# Low-frequency proximity loss of two coplanar lines

Two long, straight metal lines run along $z$, side by side in the plane $y=0$ of a right-handed frame. Each has width $w$, thickness $t$ and conductivity $\sigma$. Line 1 is centred at $x=0$ and carries the current $I$ in the $+z$ direction. Line 2 is centred at $x=d$ and carries $-I$, so $d$ is the centre-to-centre spacing. We want the resistance that each line gains from the presence of the other. At each **Predict** prompt, settle on an answer before reading on.

## Premises and notation

Currents and fields are peak phasors with the time factor $e^{i\omega t}$. Resistances, inductances, voltages and powers are taken per unit length. Define the direct-current resistance of one line, the skin depth and two dimensionless parameters:

$$R_0=\frac{1}{\sigma wt},\qquad \delta=\sqrt{\frac{2}{\omega\mu_0\sigma}},\qquad \eta=\frac{\omega\mu_0\sigma wt}{2\pi}=\frac{wt}{\pi\delta^2},\qquad \varepsilon=\frac{w}{2d}.$$

The premises are these:

1. The fields are magnetoquasistatic, and the currents flow along $z$ without varying along it.
2. The metal obeys a local Ohm's law with uniform $\sigma$. The surroundings are insulating, and the permeability is $\mu_0$ throughout.
3. The lines are thin, $t\ll w$ and $t\ll\delta$. Each is treated as a sheet of conductance $\sigma t$ carrying a current $K(x)$ per unit width.
4. The eddy currents are weak, $\eta\ll1$, and the spacing is wide, $\varepsilon\ll1$.

Position across line 1 is measured by $u=2x/w$, which runs from $-1$ to $1$, with $u=1$ at the edge facing line 2. A point of line 2 is written $x=d-wv/2$, so that $v=1$ is the edge facing line 1. The distance between these two points is $d[1-\varepsilon(u+v)]$. Angle brackets denote the average across a line, $\langle f\rangle=\tfrac12\int_{-1}^{1}f\,du$, and double brackets the average over both $u$ and $v$.

The quantity sought is the fractional proximity increase at fixed frequency,

$$\Delta=\frac{R(d)-R(\infty)}{R_0},$$

where $R(d)$ is the resistance of one line at spacing $d$. By mirror symmetry it is the same for both lines.

## Route 1: induced field and Joule heat

### Step 1. Separate the heat of the eddy currents

Write the current in line 1 as $K=(I/w)(1+\kappa)$. The uniform part already carries the whole of $I$, so the eddy part obeys $\langle\kappa\rangle=0$. Define the resistance through the mean heat,

$$\tfrac12R|I|^2=\frac{1}{2\sigma t}\int_{-w/2}^{w/2}|K|^2\,dx .$$

> **Predict.** Expanding $|1+\kappa|^2$ gives a term linear in $\kappa$. Does it contribute to the heat?

It does not, because it is proportional to the real part of $\langle\kappa\rangle$. Hence

$$\frac{R}{R_0}=1+\langle|\kappa|^2\rangle. \tag{1}$$

Any redistribution of a fixed total current therefore raises the resistance. Equation (1) also shows that $\kappa$ to first order in frequency gives $R$ to second order.

### Step 2. Find the field of the uniform currents

By Ampère's law, a filament at $x'$ with current $I'$ along $+z$ produces in the plane of the lines the field $B_y=\mu_0I'/[2\pi(x-x')]$. Write the total field on line 1 as $B_y=(\mu_0I/2\pi w)\,b(u)$. Summing over the filaments of both lines, with a principal value for line 1 itself, gives for uniform currents

$$b(u)=\mathrm{P}\!\int_{-1}^{1}\frac{dv}{u-v}+\int_{-1}^{1}\frac{\varepsilon\,dv}{1-\varepsilon(u+v)}=\ln\frac{1+u}{1-u}+\ln\frac{1-\varepsilon u+\varepsilon}{1-\varepsilon u-\varepsilon}.$$

Expanding the second logarithm yields

$$b(u)=\ln\frac{1+u}{1-u}+2\varepsilon+2\varepsilon^2u+O(\varepsilon^3). \tag{2}$$

The three terms are the line's own field, the uniform part $\mu_0I/2\pi d$ of the neighbour's field, and the gradient of the neighbour's field.

> **Predict.** The gradient term is one order higher in $\varepsilon$ than the uniform term. May it be dropped from a calculation of $\Delta$ to order $\varepsilon^2$? Keep your answer until Step 4.

### Step 3. Apply Faraday's law

The $y$ component of $\nabla\times\mathbf E=-i\omega\mathbf B$ is $dE_z/dx=i\omega B_y$. With $K=\sigma tE_z$ and $dx=(w/2)\,du$ it becomes

$$\frac{d\kappa}{du}=\frac{i\eta}{2}\,b(u).$$

The field depends linearly on the current, with real coefficients. Iterating this equation from the uniform current therefore generates a series in $i\eta$ with real coefficient functions, $\kappa=i\eta f+(i\eta)^2f_2+\dots$ Its first two terms are in quadrature, so $|\kappa|^2=\eta^2f^2+O(\eta^4)$.

The first coefficient obeys $df/du=b/2$ with $b$ from (2). Integration gives

$$f=g(u)+\varepsilon u+\tfrac12\varepsilon^2u^2+O(\varepsilon^3)-\text{constant},$$

$$g(u)=\tfrac12\left[(1+u)\ln(1+u)+(1-u)\ln(1-u)\right].$$

The condition $\langle f\rangle=0$ fixes the constant. Since $\langle u^2\rangle=\tfrac13$,

$$f=\left(g-\langle g\rangle\right)+\varepsilon u+\tfrac12\varepsilon^2\left(u^2-\tfrac13\right)+O(\varepsilon^3). \tag{3}$$

### Step 4. Square and average

> **Predict.** Squaring (3) produces three cross products. Use parity in $u$ to decide which of them survives the average.

The first and third terms of (3) are even and the second is odd. Both cross products containing $\varepsilon u$ average to zero, but the product of the two even terms survives. The line's own eddy current is of order $\varepsilon^0$, so this product is of order $\varepsilon^2$, the same order as the square of $\varepsilon u$. The gradient term has to be kept.

The neighbour's part of $f$ is unchanged when $\varepsilon$ and $u$ both change sign. Its $\varepsilon^3$ term is thus odd in $u$ and has no overlap with $g$. We obtain

$$\langle f^2\rangle=S+\frac{\varepsilon^2}{3}+\varepsilon^2C+O(\varepsilon^4), \tag{4}$$

$$S=\langle g^2\rangle-\langle g\rangle^2,\qquad C=\langle u^2g\rangle-\tfrac13\langle g\rangle .$$

The constant $S$ belongs to the isolated line, for which $R(\infty)/R_0=1+\eta^2S$ to this order. Numerical integration gives $S=$ 0.03502.

### Step 5. Evaluate the overlap

> **Predict.** Both $g$ and $u^2$ increase with $|u|$. What sign does $C$ have?

Their deviations from their means are positively correlated, so $C$ is positive. To find its value, note that the two halves of $g$ contribute equally to an average with an even weight. Substitute $r=1+u$ and use

$$\int_0^2r^n\ln r\,dr=2^{n+1}\left[\frac{\ln2}{n+1}-\frac{1}{(n+1)^2}\right].$$

The two averages are

$$\langle g\rangle=\tfrac12\int_0^2r\ln r\,dr=\ln2-\tfrac12,$$

$$\langle u^2g\rangle=\tfrac12\int_0^2(r^3-2r^2+r)\ln r\,dr=\tfrac13\ln2-\tfrac19 .$$

The logarithms cancel in $C$, leaving $C=\tfrac16-\tfrac19=\tfrac1{18}$. Insert (4) into (1) and subtract the isolated line:

$$\boxed{\;\Delta=\eta^2\varepsilon^2\left(\frac13+\frac1{18}\right)=\frac{7\,w^4t^2}{72\,\pi^2d^2\delta^4}\;} \tag{5}$$

The uniform part of the neighbour's field supplies $w^4t^2/(12\pi^2d^2\delta^4)$. The overlap of the gradient-driven current with the line's own eddy current adds one sixth as much again.

## Route 2: coupled circuits and reflected impedance

This route starts from Kirchhoff's voltage law and finds the resistance as the real part of an impedance. It uses none of the results of Route 1.

### Step 1. Write the circuit equation

Regard line 1 as a bundle of filaments connected in parallel, all with the same voltage drop $V$. A filament of width $dx$ has resistance $1/(\sigma t\,dx)$. Two parallel filaments a distance $D$ apart have mutual inductance $(\mu_0/2\pi)\ln(D_0/D)$, where $D_0$ is a reference length.

By symmetry, the filament at position $v$ in line 1 has a mirror partner in line 2 carrying the opposite current. Their distances from the filament at $u$ are $(w/2)|u-v|$ and $d[1-\varepsilon(u+v)]$. The reference length cancels between the two, and the voltage law reads

$$V=\frac{K(u)}{\sigma t}+\frac{i\omega\mu_0}{2\pi}\,\frac w2\int_{-1}^{1}K(v)\ln\frac{1-\varepsilon(u+v)}{\varepsilon|u-v|}\,dv. \tag{6}$$

The impedance of one line is $Z=V/I$, and that of the pair is $2Z$.

### Step 2. Replace the filaments by loops

Expand the current in Legendre polynomials,

$$K(u)=\frac1w\sum_{l=0}^{\infty}I_lP_l(u),\qquad \langle P_lP_m\rangle=\frac{\delta_{lm}}{2l+1},$$

where $\delta_{lm}$ is the Kronecker symbol.

> **Predict.** Which of these patterns carry net current, and which does the voltage $V$ drive directly?

Since $\langle P_l\rangle=\delta_{l0}$, the pattern $l=0$ carries the whole current, $I_0=I$, and receives the whole drive. Each pattern with $l\ge1$ is a short-circuited loop whose current goes and returns within the line. Multiplying (6) by $P_l(u)$ and averaging gives

$$\frac{V}{R_0}\,\delta_{l0}=\frac{I_l}{2l+1}+i\eta\sum_m\Lambda_{lm}I_m, \tag{7}$$

$$\Lambda_{lm}=\left\langle\!\!\left\langle P_l(u)P_m(v)\ln\frac{1-\varepsilon(u+v)}{\varepsilon|u-v|}\right\rangle\!\!\right\rangle .$$

These are the equations of coupled circuits with resistances $R_0/(2l+1)$ and the real, symmetric inductance matrix $(\mu_0/2\pi)\Lambda_{lm}$.

### Step 3. Eliminate the loops

> **Predict.** The main current induces a loop current, and the loop current induces a voltage back in the main circuit. What is the phase of that voltage when the loop is mainly resistive?

To first order in $\eta$, equation (7) gives $I_l=-i\eta(2l+1)\Lambda_{l0}I$ for $l\ge1$. Substitution into the $l=0$ equation brings a second factor $i\eta$. Because $i(-i)=1$, the returned voltage is in phase with $I$ and appears as a resistance:

$$\frac{Z}{R_0}=1+i\eta\Lambda_{00}+\eta^2\sum_{l\ge1}(2l+1)\Lambda_{l0}^2+O(\eta^3). \tag{8}$$

The term of order $\eta^3$ is a real number times $(i\eta)^3$, so it does not alter the real part.

For $l\ge1$ the constant $\ln\varepsilon$ drops out of $\Lambda_{l0}$. The coupling then splits into a neighbour part and a self part, $\Lambda_{l0}=n_l-s_l$, with

$$n_l=\langle\!\langle P_l(u)\ln[1-\varepsilon(u+v)]\rangle\!\rangle,\qquad s_l=\langle\!\langle P_l(u)\ln|u-v|\rangle\!\rangle .$$

### Step 4. Compute the self couplings

Reversing the signs of $u$ and $v$ shows that $s_l=0$ for odd $l$. For even $l$ the regions $v>u$ and $v<u$ contribute equally. In the first put $v=u+r$, and then $q=1-r$:

$$s_l=\frac12\int_0^2dr\,\ln r\int_{-1}^{1-r}P_l(u)\,du=\frac{1}{2(2l+1)}\int_{-1}^{1}\left[P_{l+1}(q)-P_{l-1}(q)\right]\ln(1-q)\,dq .$$

Legendre's equation, $[(1-q^2)P_n']'=-n(n+1)P_n$, and two integrations by parts give for $n\ge1$

$$\int_{-1}^{1}P_n\ln(1-q)\,dq=-\frac{1}{n(n+1)}\int_{-1}^{1}(1+q)P_n'\,dq=-\frac{2}{n(n+1)} .$$

For even $l\ge2$ it follows that

$$s_l=\frac{1}{2l+1}\left[\frac{1}{(l-1)l}-\frac{1}{(l+1)(l+2)}\right]=\frac{2}{(l-1)l(l+1)(l+2)} .$$

In particular $s_2=\tfrac1{12}$. For the isolated line, the coefficient of $\eta^2$ in (8) is $\sum(2l+1)s_l^2=$ 0.03502, which reproduces $S$.

### Step 5. Compute the neighbour couplings

Expand the logarithm:

$$\ln[1-\varepsilon(u+v)]=-\varepsilon(u+v)-\tfrac12\varepsilon^2(u+v)^2-\dots$$

The polynomial $P_l$ is orthogonal to all powers of $u$ below $u^l$, so $n_l$ starts at order $\varepsilon^l$. By parity its series proceeds in steps of $\varepsilon^2$. With $\langle uP_1\rangle=\tfrac13$ and $\langle u^2P_2\rangle=\tfrac2{15}$,

$$n_1=-\frac{\varepsilon}{3}+O(\varepsilon^3),\qquad n_2=-\frac{\varepsilon^2}{15}+O(\varepsilon^4).$$

> **Predict.** The neighbour changes the contribution of loop $l$ by $(2l+1)(n_l^2-2n_ls_l)$. Which loops matter at order $\varepsilon^2$?

Loop 1 matters through $n_1^2$, and loop 2 through $n_2s_2$. Odd loops with $l\ge3$ enter at order $\varepsilon^6$ or higher, and even loops with $l\ge4$ at order $\varepsilon^4$ or higher. Therefore

$$\Delta=\eta^2\left[3\left(\frac{\varepsilon}{3}\right)^2+5\cdot2\cdot\frac{\varepsilon^2}{15}\cdot\frac1{12}\right]=\frac{7}{18}\,\eta^2\varepsilon^2=\frac{7\,w^4t^2}{72\,\pi^2d^2\delta^4},$$

in agreement with (5).

## What each route assumes

Both routes rest on premises 1 to 4, and both arrive at

$$\frac{R(d)}{R_0}=1+\eta^2\left[S+\frac{7}{18}\varepsilon^2+O(\varepsilon^4)\right]+O(\eta^4).$$

They differ in how the premises enter.

| | Route 1 | Route 2 |
|---|---|---|
| Resistance is defined by | mean Joule heat | real part of $V/I$ |
| Induction enters through | local Faraday law | filament mutual inductances |
| The eddy current has zero sum because | the integration constant is so chosen | $P_l$ with $l\ge1$ has zero mean |
| Thinness means that | the normal field $B_y$ drives a sheet current | filament distances are measured along $x$ |
| Weak eddy currents means that | their own field is left out in finding $f$ | loop currents are limited by loop resistance |
| Wide spacing means that | the neighbour's field is kept through its gradient | neighbour couplings are kept through $l=2$ |

> **Predict.** Is it an extra assumption that the two definitions of resistance agree?

It follows from (7). Multiply that equation by $R_0I_l^*$ and sum over $l$. The inductive sum is $i$ times a real number, because $\Lambda_{lm}$ is real and symmetric. The real part of the result is

$$|I|^2\,\mathrm{Re}\,Z=R_0\sum_l\frac{|I_l|^2}{2l+1}=\frac{1}{\sigma t}\int|K|^2dx,$$

which is the definition used in Route 1.

Route 2 also gives the condition $\eta\ll1$ a circuit meaning. The ratio of reactance to resistance in loop 1 is $3\eta\Lambda_{11}$. For $\varepsilon\to0$, the substitution $v=u+r$ gives

$$\Lambda_{11}=-\frac12\int_0^2\left(\frac23-r+\frac{r^3}{6}\right)\ln r\,dr=\frac14,$$

so this ratio is $3\eta/4$.

## A model pair of redistribution lines

Take lines of width 10 µm and thickness 2 µm at a centre-to-centre spacing of 60 µm, driven at 200 MHz. The metal is given an assumed resistivity $1/\sigma$ of 2 × 10⁻⁸ Ω m, and the lines are treated as sheets according to premise 3. The following numbers belong to this model.

| Quantity | Value |
|---|---|
| $R_0$ | 1000 Ω/m |
| $\delta$ | 5.03 µm |
| $\eta$ | 0.251 |
| $\varepsilon$ | 0.0833 |
| Increase for an isolated line, $\eta^2S$ | 0.00221 |
| Uniform-field part, $\eta^2\varepsilon^2/3$ | 1.46 × 10⁻⁴ |
| Overlap part, $\eta^2\varepsilon^2/18$ | 2.44 × 10⁻⁵ |
| Proximity increase $\Delta$ | 1.71 × 10⁻⁴ |

The neighbour adds 0.171 Ω/m to each line. This is 7.7 % of the increase caused by the line's own field.

To test the two expansions, keep the circuits $l=0,1,2$ in (7), evaluate their $\Lambda_{lm}$ by numerical integration and solve the three equations without expanding in $\eta$ or $\varepsilon$. Subtracting the isolated line, treated in the same way, gives $\Delta=$ 1.67 × 10⁻⁴. This lies 2.3 % below the value from (5).

The frequency is varied in the figure, which shows $\Delta/(\eta^2\varepsilon^2)$ for the same pair of sheets, with $\varepsilon=$ 0.0833 and the conductivity held fixed. At low frequency the three-circuit result lies close to the $\tfrac{7}{18}$ of (5), clearly above the $\tfrac13$ that the uniform field alone would give. It falls away as $\eta$ grows, because the reactance of the loops, neglected in (5), begins to limit their currents.

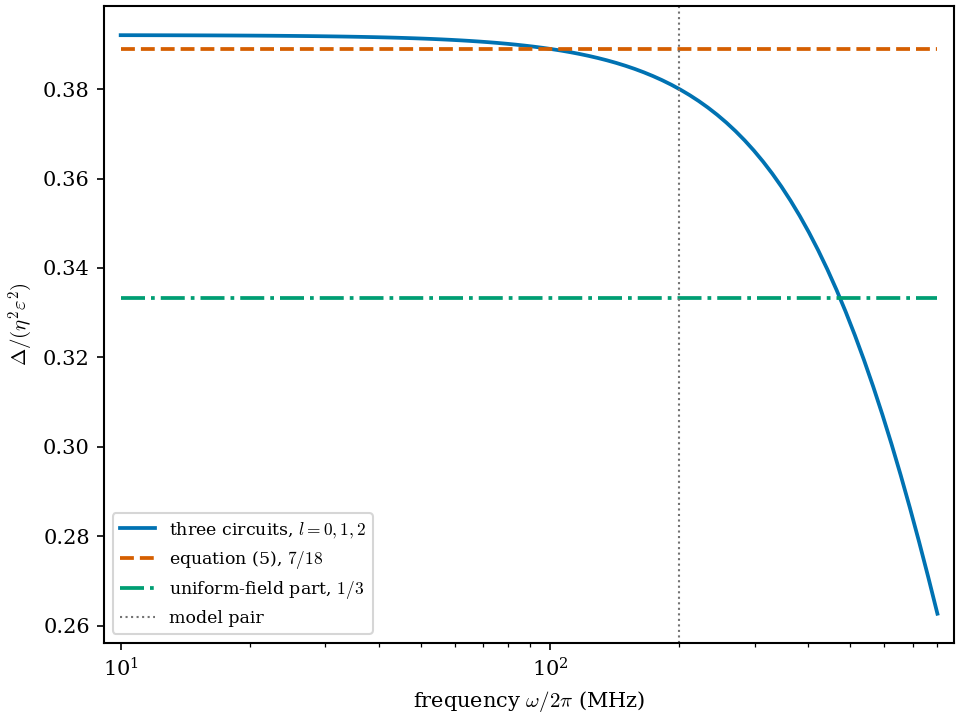

## Two consequences

> **Predict.** If the conductivity is doubled while $\eta$ stays small, does the added resistance rise or fall?

It doubles. Multiplying (5) by $R_0$ gives

$$R(d)-R(\infty)=\frac{7\,\omega^2\mu_0^2\,\sigma w^3t}{288\,\pi^2d^2}.$$

At this order the induced electric field is set by the imposed currents, and the heat it produces is proportional to $\sigma$.

> **Predict.** Let line 2 carry $+I$ instead, with the return current far away. Does $\Delta$ stay the same?

It decreases. Both neighbour terms in (3) change sign. The square of $\varepsilon u$ is unaffected, but the overlap with the line's own eddy current reverses. For equal currents in the same direction,

$$\Delta=\eta^2\varepsilon^2\left(\frac13-\frac1{18}\right)=\frac{5\,w^4t^2}{72\,\pi^2d^2\delta^4},$$

which is five sevenths of the value for opposite currents.